# Required reactor temperature when the gas expands

A combustion chamber destroys SF₆ in a stream of hot gas. Heating speeds up the reaction, but it also swells the gas and shortens its stay. This guide builds the temperature that meets a destruction target with both effects included. At each **Predict** line, cover the text below it and commit to an answer.

**Conventions and premises**

- $n$ is the total molar flow through the hot zone in mol/s, burned gas included. SF₆ is taken as so dilute that its loss leaves $n$ unchanged.
- The hot zone has volume $V$, uniform pressure $P$ and uniform absolute temperature $T$. The gas is ideal and moves in plug flow: no mixing along the stream, equal speed across it.
- SF₆ disappears by a first-order reaction with $k = A\,e^{-E/(RT)}$, where $A>0$ and $E>0$ do not depend on $T$.
- The penetration $p$ is the outlet molar flow of SF₆ divided by its inlet molar flow, with $0<p<1$. The destruction is $1-p$.

## Problem 1. How long does the gas stay?

Find the residence time $\tau$ in terms of $n$, $V$, $P$ and $T$. Evaluate it for a 5 litre chamber (5000 cm³) at 100 kPa and 0.1 mol/s, first at 300 K and then at 1500 K.

**Predict:** the molar flow is the same in both cases. Is the residence time the same too?

### Solution

The ideal gas law turns the molar flow into a volume flow at the temperature of the hot zone:

$$q = \frac{nRT}{P}.$$

In plug flow each portion of gas crosses the volume $V$ in the time

$$\tau = \frac{V}{q} = \frac{PV}{nRT}.$$

At fixed $n$, $P$ and $V$, the residence time falls as $1/T$. The numbers are 2.00 s at 300 K and 0.401 s at 1500 K. The same number of moles per second needs more room when hot, so it passes through sooner.

## Problem 2. What must the rate constant achieve?

Derive the relation between $p$, $k$ and $\tau$. Then find the value of $k\tau$ for a penetration of 0.01, and the rate constant it demands at the hotter condition of Problem 1.

**Predict:** if one residence time leaves a tenth of the SF₆, what fraction is left after two?

### Solution

Let $v$ be the volume the gas has already crossed, and $f(v)$ the molar flow of SF₆ at that point. Its concentration there is $f/q$. In steady flow, the loss in a slice $dv$ equals the reaction in that slice:

$$\frac{df}{dv} = -k\,\frac{f}{q}.$$

Both $k$ and $q$ are uniform, so

$$f(v) = f(0)\,e^{-kv/q}.$$

At the outlet $v=V$ and $V/q=\tau$, which gives

$$p = e^{-k\tau}, \qquad k\tau = \ln\frac1p .$$

Equal times remove equal fractions. Two residence times that each leave a tenth therefore leave a hundredth together.

For $p$ = 0.01 the requirement is $k\tau$ = 4.61. With the residence time at 1500 K, the rate constant must be 11.5 s⁻¹.

## Problem 3. Collect everything into one variable

Insert the rate law and the residence time into $k\tau=\ln(1/p)$. Show that the temperature enters through the single ratio $x = E/(RT)$, and gather the other quantities into one dimensionless number.

**Predict:** $T$ now stands in two places, in the exponent and in a denominator. Will taking a logarithm isolate it?

### Solution

Direct insertion gives

$$A\,e^{-E/(RT)}\,\frac{PV}{nRT} = \ln\frac1p .$$

A logarithm would leave both $1/T$ and $\ln T$ in the equation, so it does not isolate $T$. Change the variable instead. From $x=E/(RT)$ follows $1/(RT)=x/E$, and the left side becomes

$$\frac{APV}{nE}\,x\,e^{-x} = \ln\frac1p .$$

Define the load

$$y = \frac{nE\ln(1/p)}{APV}.$$

The whole design condition is then

$$x\,e^{-x} = y .$$

The units agree: $nE$ is in J/s, and so is $APV$, because $PV$ is an energy and $A$ is an inverse time. A larger flow or a stricter target raises $y$. A larger chamber or a higher pressure lowers it.

## Problem 4. Does more heat mean more destruction?

Determine for which loads the condition $xe^{-x}=y$ can be met, how many temperatures meet it, and which of them is the required reactor temperature. Use $y$ = 0.2 as a trial case.

**Predict:** the Arrhenius factor rises with $T$ and the residence time falls with $T$. Which one wins at low temperature, and does it keep winning?

### Solution

Differentiate the logarithm of $k\tau$ with respect to temperature:

$$\frac{d\ln(k\tau)}{dT} = \frac1T\left(\frac{E}{RT}-1\right).$$

The first term comes from the rate constant, the second from expansion. Heating helps while $T<E/R$, which means $x>1$. Above $E/R$ the model loses more residence time than it gains in rate.

The same turning point appears in $g(x)=xe^{-x}$, whose derivative is $(1-x)e^{-x}$. The function rises from zero to its maximum $1/e$ at $x=1$, then falls back towards zero. Three cases follow:

- For $y>1/e$ no temperature meets the target.
- For $y=1/e$ one temperature does, $T=E/R$.
- For $0<y<1/e$ there are two solutions, one with $x>1$ and one with $x<1$.

The first case can be read as a minimum chamber volume. The condition $y\le 1/e$ is equivalent to

$$V \ge \frac{e\,nE\ln(1/p)}{AP},$$

where $e$ is the base of natural logarithms.

For the trial load the solutions are $x$ = 2.54 and $x$ = 0.259. Since $T=(E/R)/x$, they correspond to 0.393 and 3.86 times $E/R$. The larger $x$ belongs to the lower temperature.

Between the two temperatures $g(x)>y$. There $k\tau$ exceeds $\ln(1/p)$, and the chamber does better than its target. Below the lower temperature $g(x)<y$, and the target is missed. The required temperature, meaning the lowest one that meets the target, therefore belongs to the solution with $x\ge1$.

## Problem 5. Solve for the temperature

Write the solution with $x\ge1$ in closed form, using the Lambert function. Then find an iteration that evaluates it with nothing but logarithms.

**Predict:** the Lambert function solves $we^w=z$. Which substitution brings $xe^{-x}=y$ to that form, and what does $x\ge1$ say about $w$?

### Solution

Set $w=-x$. Then

$$w\,e^{w} = -x\,e^{-x} = -y .$$

For $-1/e\le z<0$ the branch $W_{-1}(z)$ is defined as the real solution $w\le-1$ of $we^w=z$. The branch $W_0(z)$ is the real solution with $w\ge-1$. The condition $x\ge1$ means $w\le-1$, so it selects $W_{-1}$:

$$\boxed{\,T=\frac{E}{Rx},\qquad x=-W_{-1}\!\left(-\frac{nE\ln(1/p)}{APV}\right),\qquad \frac{nE\ln(1/p)}{APV}\le\frac1e\,}$$

Two separate facts meet here. The factor $1/T$ in the residence time is the reason that a Lambert function appears at all. The choice of branch $-1$ picks the lower of the two temperatures.

For the iteration, take the logarithm of $xe^{-x}=y$ and write $\Lambda=\ln(1/y)$:

$$x = \Lambda + \ln x .$$

Assume $y<1/e$, so that $\Lambda>1$. The wanted root has $x>1$, hence $\ln x>0$ and $x>\Lambda$. Start from $x_0=\Lambda$ and repeat

$$x_{j+1} = \Lambda+\ln x_j .$$

By the mean value theorem the error obeys

$$x-x_{j+1} = \ln x-\ln x_j = \frac{x-x_j}{\xi_j},$$

with $\xi_j$ between $x_j$ and $x$. The error starts positive and stays positive, so every $x_j$ is at least $\Lambda$, and so is $\xi_j$. Each step thus divides the error by at least $\Lambda>1$, and the iteration converges to the root from below. The corresponding temperatures $E/(Rx_j)$ approach $T$ from above.

## Problem 6. What if expansion is forgotten?

A designer computes the residence time at a cold reference temperature $T_0$, calls it $\tau_0=PV/(nRT_0)$, and holds it fixed. Find the temperature $T_c$ this designer specifies. Then find the penetration that the chamber delivers at $T_c$, assuming $A\tau_0>\ln(1/p)$ and $T_c>T_0$.

**Predict:** will the specified temperature be too low or too high?

### Solution

With fixed $\tau_0$ the condition is $Ae^{-E/(RT_c)}\tau_0=\ln(1/p)$, so one logarithm suffices:

$$T_c=\frac{E}{R\,\ln\!\left(\dfrac{A\tau_0}{\ln(1/p)}\right)} .$$

In the hot chamber the gas stays for $\tau_0T_0/T_c$ instead of $\tau_0$. The true exponent is therefore

$$k(T_c)\,\tau(T_c) = \frac{T_0}{T_c}\,\ln\frac1p ,$$

and the delivered penetration is

$$p_c = p^{\,T_0/T_c} .$$

Because $T_0/T_c<1$ and $p<1$, $p_c$ is larger than $p$: the target is missed. By Problem 4, at a load below $1/e$ and for $T_c<E/R$, a missed target means that $T_c$ lies below the required temperature. The specification is too low.

## Problem 7. SF₆ at 99 percent destruction in a 5 litre chamber

Use the chamber of Problem 1: 5000 cm³, 100 kPa and 0.1 mol/s. For the SF₆ loss take the assumed model parameters $A$ = 10¹⁵ s⁻¹ and $E$ = 400 kJ/mol. The temperatures below are results of this model, and destruction counts SF₆ molecules lost, whatever products they form.

1. Check that the target can be reached.
2. Find the required temperature and verify it.
3. Find what the designer of Problem 6 would get with $T_0$ = 300 K.
4. Find the required temperature when the molar flow doubles.

**Predict:** doubling the flow doubles $y$. Does it come close to doubling $T$?

### Solution

**1. Feasibility.** The target is $p$ = 0.01, so $\ln(1/p)$ = 4.61. The load is

$$y=\frac{nE\ln(1/p)}{APV},$$

which evaluates to 3.68 × 10⁻¹³. This is below $1/e$ = 0.368, so a required temperature exists.

**2. Temperature.** The iteration starts from $\Lambda=\ln(1/y)$ = 28.630:

| Step $j$ | $x_j$ | $E/(Rx_j)$ in K |
|---|---|---|
| 0 | 28.630 | 1680.4 |
| 1 | 31.984 | 1504.2 |
| 2 | 32.095 | 1499.0 |
| 3 | 32.098 | 1498.8 |

The root is $x$ = 32.098, and the required temperature is

**$T$ = 1499 K.**

To verify it, return to the two original ingredients. At this temperature $k$ = 11.5 s⁻¹ and $\tau$ = 0.401 s. Their product gives $e^{-k\tau}$ = 0.0100, the required penetration.

**3. Forgotten expansion.** With the cold residence time of 2.00 s, the designer specifies $T_c$ = 1427 K. That is 71.5 K too low. The chamber then passes $p^{T_0/T_c}$ = 0.380 of the SF₆, and its destruction is 62.0 percent instead of 99 percent.

The destruction with expansion lags behind the designer's curve and reaches the target only at the higher of the two marked temperatures; at $T_c$ it is still far below. Both curves show destruction against the hot-zone temperature, one with $\tau=PV/(nRT)$ and one with $\tau$ held at $\tau_0$. The chamber volume of 5000 cm³, the pressure of 100 kPa, the flow of 0.1 mol/s and the assumed $A$ = 10¹⁵ s⁻¹ and $E$ = 400 kJ/mol are the same for both.

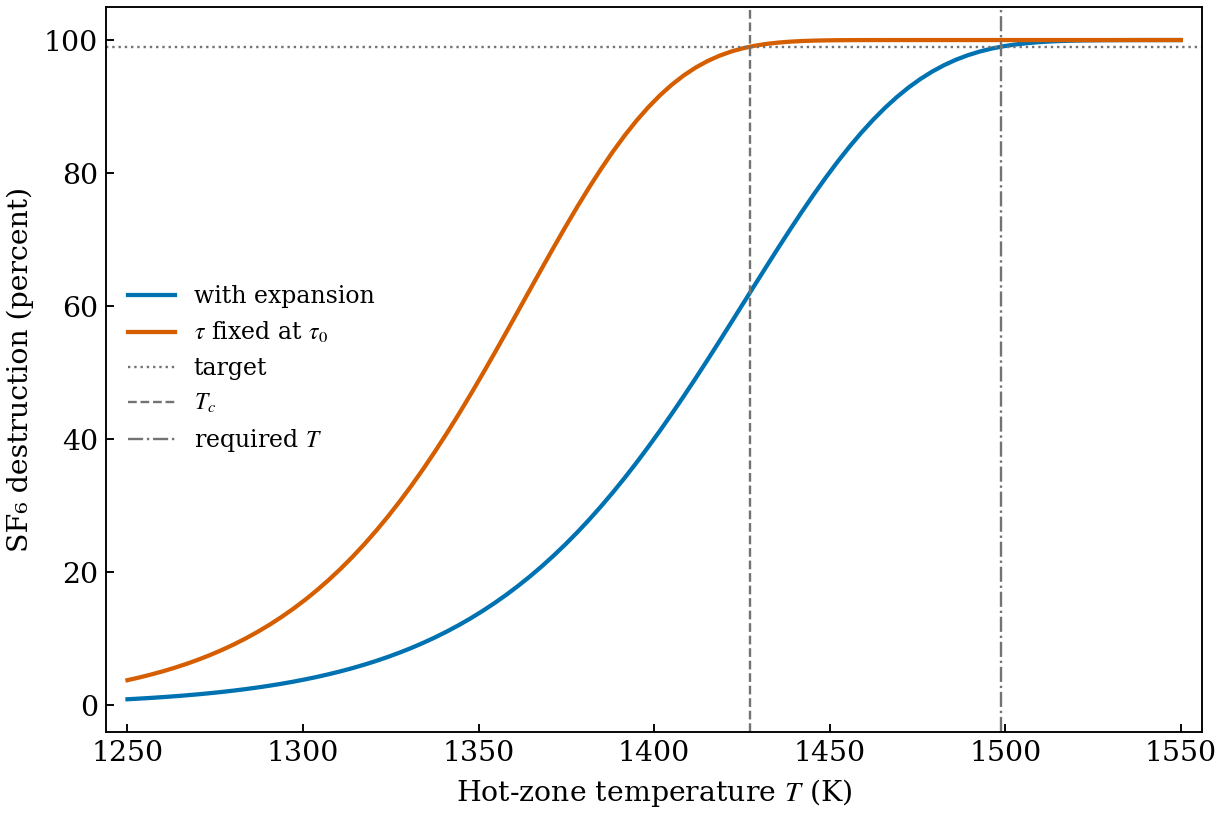

**4. Doubled flow.** Doubling $n$ replaces $\Lambda$ by $\Lambda-\ln2$. The root moves from 32.10 to 31.38, and the required temperature becomes 1533 K, a rise of 34.2 K. The load enters $x$ through its logarithm, so a factor of two in flow becomes a small shift in $x$.